# Transfer length of a wrap-around nanowire contact

## Geometry, premises and conventions

A cylindrical germanium wire of radius $r$ runs along the $x$ axis. From $x=0$ to $x=L$ a germanide shell encloses it. The radius $r$ is that of the germanium core inside the shell. Current arrives through the bare wire at $x<0$, enters the contact region at $x=0$, and leaves through the cylindrical interface into the shell. The distance from the wire axis is $s$, so the interface lies at $s=r$.

The derivation rests on these premises.

1. The current is steady, and the core obeys Ohm's law with a uniform, isotropic resistivity $\rho$, the same under the shell as outside it.
2. The interface is ohmic. Its specific contact resistivity $\rho_c$ (resistance times area) is uniform, so a potential step $\phi$ across the interface drives the current density $\phi/\rho_c$ through it.
3. The shell is an equipotential, and its potential is taken as zero.
4. No current passes the plane $x=L$. The wire ends there with an insulated face.
5. The potential has axial symmetry and is nearly uniform over each cross-section of the core.

The current $I(x)$ in the core is counted positive towards $+x$, and $I_0=I(0)$ is the total current. With $V(x)$ the potential averaged over the cross-section, the contact resistance is defined as

$$R_c=\frac{V(0)}{I_0}.$$

This definition counts the interface and the core under the shell. It leaves out the bare wire at $x<0$.

The fifth premise is used at one marked step. A later section replaces it by a solution of the full potential problem and so finds the condition under which it holds.

## Current balance in the core

Let $\phi(s,x)$ be the potential in the core. Ohm's law gives the axial current density $-\rho^{-1}\,\partial\phi/\partial x$. Integrated over the cross-section, this becomes

$$I(x)=-\frac{1}{\rho}\int\frac{\partial\phi}{\partial x}\,dA=-\frac{\pi r^2}{\rho}\,\frac{dV}{dx}. \tag{1}$$

The derivative may be taken outside the integral because the cross-section does not change with $x$. Equation (1) therefore holds for any radial profile of the potential.

Now consider a slice of the core between $x$ and $x+dx$. Its side area is $2\pi r\,dx$, and the current density through this side is $\phi(r,x)/\rho_c$. In the steady state no charge accumulates in the slice, so the axial current falls by the amount that leaves through the side:

$$\frac{dI}{dx}=-\frac{2\pi r}{\rho_c}\,\phi(r,x). \tag{2}$$

Differentiating (1) and inserting (2) gives

$$\frac{d^2V}{dx^2}=\frac{2\rho}{\rho_c r}\,\phi(r,x). \tag{3}$$

Equation (3) contains two potentials, the average $V$ and the surface value $\phi(r,x)$. Here the fifth premise enters: for a nearly uniform potential, $\phi(r,x)$ is replaced by $V(x)$. The equation then closes,

$$\frac{d^2V}{dx^2}=\frac{V}{L_T^2},\qquad L_T=\sqrt{\frac{\rho_c r}{2\rho}}. \tag{4}$$

The length $L_T$ is the transfer length. The factor 2 comes from the geometry: the ratio of cross-sectional area to contacted perimeter is $\pi r^2/(2\pi r)=r/2$.

The same balance applies to a core of any constant cross-sectional area $A$ with contacted perimeter $P$, if its potential is nearly uniform over the section. Replacing $\pi r^2$ by $A$ and $2\pi r$ by $P$ gives $L_T=\sqrt{\rho_cA/(\rho P)}$. For a film of thickness $t$ contacted on its top face, $A/P=t$ and $L_T=\sqrt{\rho_c t/\rho}$. At equal $\rho$ and $\rho_c$, a wrapped wire thus has the transfer length of a top-contacted film of thickness $r/2$.

## Solution for a contact of finite length

Equation (4) is linear and of second order, so its general solution is a combination of two independent solutions. Measuring distance from the far end is convenient:

$$V(x)=a_1\cosh\frac{L-x}{L_T}+a_2\sinh\frac{L-x}{L_T}.$$

By (1), the condition $I(L)=0$ means $dV/dx=0$ at $x=L$. The derivative there is $-a_2/L_T$, hence $a_2=0$. The current follows from (1):

$$I(x)=\frac{\pi r^2}{\rho L_T}\,a_1\sinh\frac{L-x}{L_T}.$$

Setting $I(0)=I_0$ fixes $a_1$. With the abbreviations

$$\ell=\frac{L}{L_T},\qquad Z=\frac{\rho L_T}{\pi r^2},$$

the potential and current are

$$V(x)=I_0Z\,\frac{\cosh[(L-x)/L_T]}{\sinh\ell},\qquad
I(x)=I_0\,\frac{\sinh[(L-x)/L_T]}{\sinh\ell}. \tag{5}$$

The resistance $Z$ has a second form. From (4), $\rho=\rho_c r/(2L_T^2)$, and therefore

$$Z=\frac{\rho L_T}{\pi r^2}=\frac{\rho_c}{2\pi rL_T}.$$

The first form is the resistance of a piece of core of length $L_T$. The second is the resistance of an interface of length $L_T$ crossed by a uniform current density. The transfer length is the length at which these two resistances are equal.

Evaluating (5) at $x=0$ gives the contact resistance

$$\boxed{R_c=\frac{\rho_c}{2\pi rL_T}\coth\frac{L}{L_T},\qquad L_T=\sqrt{\frac{\rho_c r}{2\rho}}} \tag{6}$$

## Short and long contacts

For $\ell\ll1$ the expansion $\coth\ell=1/\ell+\ell/3+\dots$ turns (6) into

$$R_c=\frac{\rho_c}{2\pi rL}+\frac{\rho L}{3\pi r^2}+\dots \tag{7}$$

The first term is the specific contact resistivity divided by the full interface area. The second is one third of the resistance of the core under the shell. The factor one third arises because the core current falls linearly from $I_0$ to zero in this limit: the mean of $(1-x/L)^2$ over the contact, which weights the Joule heat, is $1/3$.

For $\ell\gg1$, $\coth\ell$ tends to 1 and the resistance tends to

$$R_\infty=Z=\frac{1}{\pi r^{3/2}}\sqrt{\frac{\rho\rho_c}{2}}. \tag{8}$$

In this limit the current decays as $I(x)=I_0e^{-x/L_T}$, so a share $1-e^{-1}$, or 63.2 %, crosses the interface within the first transfer length.

The two limits depend differently on the core radius. At fixed $\rho$, $\rho_c$ and $L$, the leading short-contact term varies as $r^{-1}$, and the long-contact resistance varies as $r^{-3/2}$. The additional factor $r^{-1/2}$ stems from the transfer length, which shrinks with the core and reduces the interface length that carries the current.

Equation (6) also fixes the length needed for a chosen resistance. If $R_c$ may exceed $R_\infty$ by a fraction $\delta$, then $\coth\ell=1+\delta$, and

$$L_\delta=L_T\,\operatorname{artanh}\frac{1}{1+\delta}. \tag{9}$$

Since $\coth\ell$ decreases with $\ell$, any contact longer than $L_\delta$ meets the requirement.

## Where the power is dissipated

The Joule heat gives a second route to (6). The interface dissipates $V^2\,(2\pi r/\rho_c)$ per unit length, and the core dissipates $I^2\rho/(\pi r^2)$ per unit length. In terms of $Z$ these prefactors are

$$\frac{2\pi r}{\rho_c}=\frac{1}{ZL_T},\qquad \frac{\rho}{\pi r^2}=\frac{Z}{L_T}.$$

Inserting (5) and substituting $z=(L-x)/L_T$ gives

$$P_{\rm int}=\frac{I_0^2Z}{\sinh^2\ell}\int_0^\ell\cosh^2z\,dz,\qquad
P_{\rm core}=\frac{I_0^2Z}{\sinh^2\ell}\int_0^\ell\sinh^2z\,dz.$$

The sum of the integrands is $\cosh2z$, whose integral is $\tfrac12\sinh2\ell=\sinh\ell\cosh\ell$. Hence

$$P_{\rm int}+P_{\rm core}=I_0^2Z\coth\ell=I_0^2R_c,$$

as energy conservation requires. The difference of the integrands is 1, whose integral is $\ell$. The share of the heat released at the interface is therefore

$$\frac{P_{\rm int}}{P_{\rm int}+P_{\rm core}}=\frac12\left(1+\frac{2\ell}{\sinh2\ell}\right). \tag{10}$$

This share tends to 1 for a short contact and to $1/2$ for a long one. In a long contact, core and interface contribute equally to $R_c$.

## Condition for a uniform cross-section

The full potential problem shows when $\phi(r,x)$ may be replaced by $V(x)$. With uniform resistivity and steady current, $\phi$ obeys Laplace's equation in the core. Consider the axially symmetric function

$$\phi(s,x)=C\,J_0(ks)\cosh[k(L-x)], \tag{11}$$

where $J_0$ and $J_1$ are Bessel functions. The radial part of the Laplacian multiplies $J_0(ks)$ by $-k^2$, and the second axial derivative multiplies the hyperbolic cosine by $+k^2$. The two terms cancel, so (11) solves Laplace's equation. It also has zero axial current density at every point of the end face $x=L$.

At the interface the radial current density in the core must equal the density through the contact:

$$-\frac1\rho\left.\frac{\partial\phi}{\partial s}\right|_{s=r}=\frac{\phi(r,x)}{\rho_c}.$$

Since $J_0'=-J_1$, this requires, with $q=kr$,

$$\frac{q\,J_1(q)}{J_0(q)}=b,\qquad b=\frac{\rho r}{\rho_c}=\frac{r^2}{2L_T^2}. \tag{12}$$

Call the left-hand side $g(q)$. The Bessel relations $J_0'=-J_1$ and $J_1'=J_0-J_1/q$ give

$$g'(q)=q\left[1+\left(\frac{J_1(q)}{J_0(q)}\right)^2\right].$$

Between $q=0$ and the first zero of $J_0$, $g$ thus rises steadily from zero without bound. Equation (12) has one root $q_1$ in this interval. It sets the decay length $\lambda=r/q_1$. Because $g'\ge q$, integration from zero gives $g\ge q^2/2$, so $q_1\le\sqrt{2b}$ and

$$\lambda\ge\frac{r}{\sqrt{2b}}=L_T.$$

The size of the difference follows from the power series $J_0(q)=1-q^2/4+\dots$ and $J_1(q)=q/2-q^3/16+\dots$. They give $g(q)=q^2/2+q^4/16+\dots$, and solving $g=b$ for $q^2$ yields

$$q_1^2=2b\left(1-\frac b4+\dots\right),\qquad
\lambda=L_T\left(1+\frac b8+\dots\right). \tag{13}$$

The same mode shows how uniform the potential is. The average of $J_0(q_1s/r)$ over the cross-section is $2J_1(q_1)/q_1$. Using (12), the ratio of average to surface potential is

$$\frac{V(x)}{\phi(r,x)}=\frac{2J_1(q_1)}{q_1J_0(q_1)}=\frac{2b}{q_1^2}=\frac{\lambda^2}{L_T^2}. \tag{14}$$

For this mode, the replacement of $\phi(r,x)$ by $V(x)$ and the replacement of $\lambda$ by $L_T$ are one and the same approximation. Both require $b\ll1$, that is, $\rho r\ll\rho_c$. By (12) this is equivalent to $L_T\gg r/\sqrt2$: the transfer length must be long compared with the core radius.

The contact resistance changes accordingly. Equation (1) holds for any radial profile, and the average of (11) is proportional to $\cosh[k(L-x)]$. If the potential at the entrance has the radial shape of this first mode, then

$$R_\lambda=\frac{V(0)}{I_0}=\frac{\rho\lambda}{\pi r^2}\coth\frac L\lambda, \tag{15}$$

which reduces to (6) when $\lambda\to L_T$.

An entrance profile of another shape brings in the further roots of (12). Between the first zero of $J_0$ and the first positive zero of $J_1$ the two functions have opposite signs, so $g$ is negative and no root exists. All further roots therefore lie above the first positive zero of $J_1$, at $q=$ 3.83. The corresponding modes have decay lengths below $r/q$ at this value of $q$, which is shorter than the core radius. For $b\ll1$ the first mode reaches much farther into the contact than these modes do.

## Illustration: a germanium nanowire with a germanide shell

Take a model germanium core of radius $r=$ 15 nm, enclosed by a germanide shell over $L=$ 100 nm. The core is doped, with an assumed resistivity $\rho=$ 2 mΩ cm, and the interface has an assumed specific contact resistivity $\rho_c=$ 10⁻⁷ Ω cm². The shell is treated as an equipotential and the end face as insulated, as in the premises. The results belong to this model.

First, the uniformity parameter from (12) is

$$b=\frac{\rho r}{\rho_c}=0.0300.$$

The transfer length from (4) is

$$L_T=\sqrt{\frac{\rho_c r}{2\rho}}=61.2\ \text{nm},$$

so the contact is $\ell=L/L_T=$ 1.63 transfer lengths long. The long-contact resistance from (8) is $R_\infty=$ 1.73 kΩ, and (6) gives

$$R_c=R_\infty\coth\ell=1.87\ \text{k}\Omega.$$

Dividing $\rho_c$ by the full interface area would give 1.06 kΩ. This value is lower than $R_c$ because it omits the resistance of the core under the shell and the resulting fall of the interface current density along the contact. By (5), the density at the far end is $1/\cosh\ell$, or 37.6 %, of the density at the entrance. By (10), the interface releases 62.5 % of the heat.

Compared with the interface-only value $\rho_c/(2\pi rL)$ and the long-contact limit $R_\infty$, the full contact resistance (6) follows the first for short contacts and the second for long ones; all three are plotted against the contact length $L$, with $r=$ 15 nm, $\rho=$ 2 mΩ cm and $\rho_c=$ 10⁻⁷ Ω cm² held fixed. The two limiting curves cross at $L=L_T$, where $R_c$ lies 31 % above both.

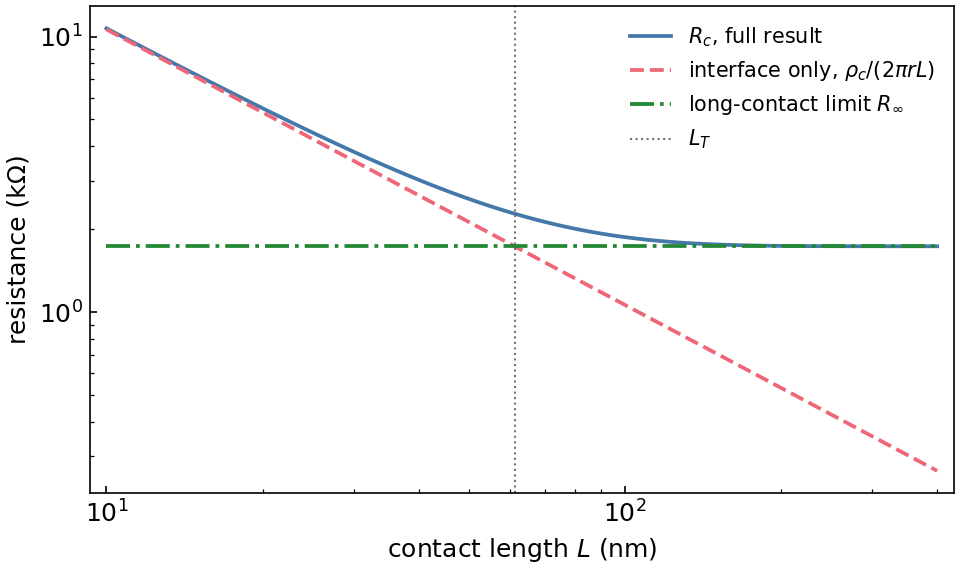

To bring $R_c$ within 10 % of $R_\infty$, equation (9) requires a contact length of 93.2 nm. The chosen length exceeds this value, so lengthening the contact further can lower the resistance by less than 10 % of $R_\infty$.

Finally, the root of (12) tests the assumption of a uniform cross-section. It gives $\lambda=$ 61.5 nm, which exceeds $L_T$ by 0.38 %. For an entrance profile with the shape of the first mode, (15) gives a resistance 0.47 % above the value from (6). For this model wire and this entrance profile, both corrections are below one percent.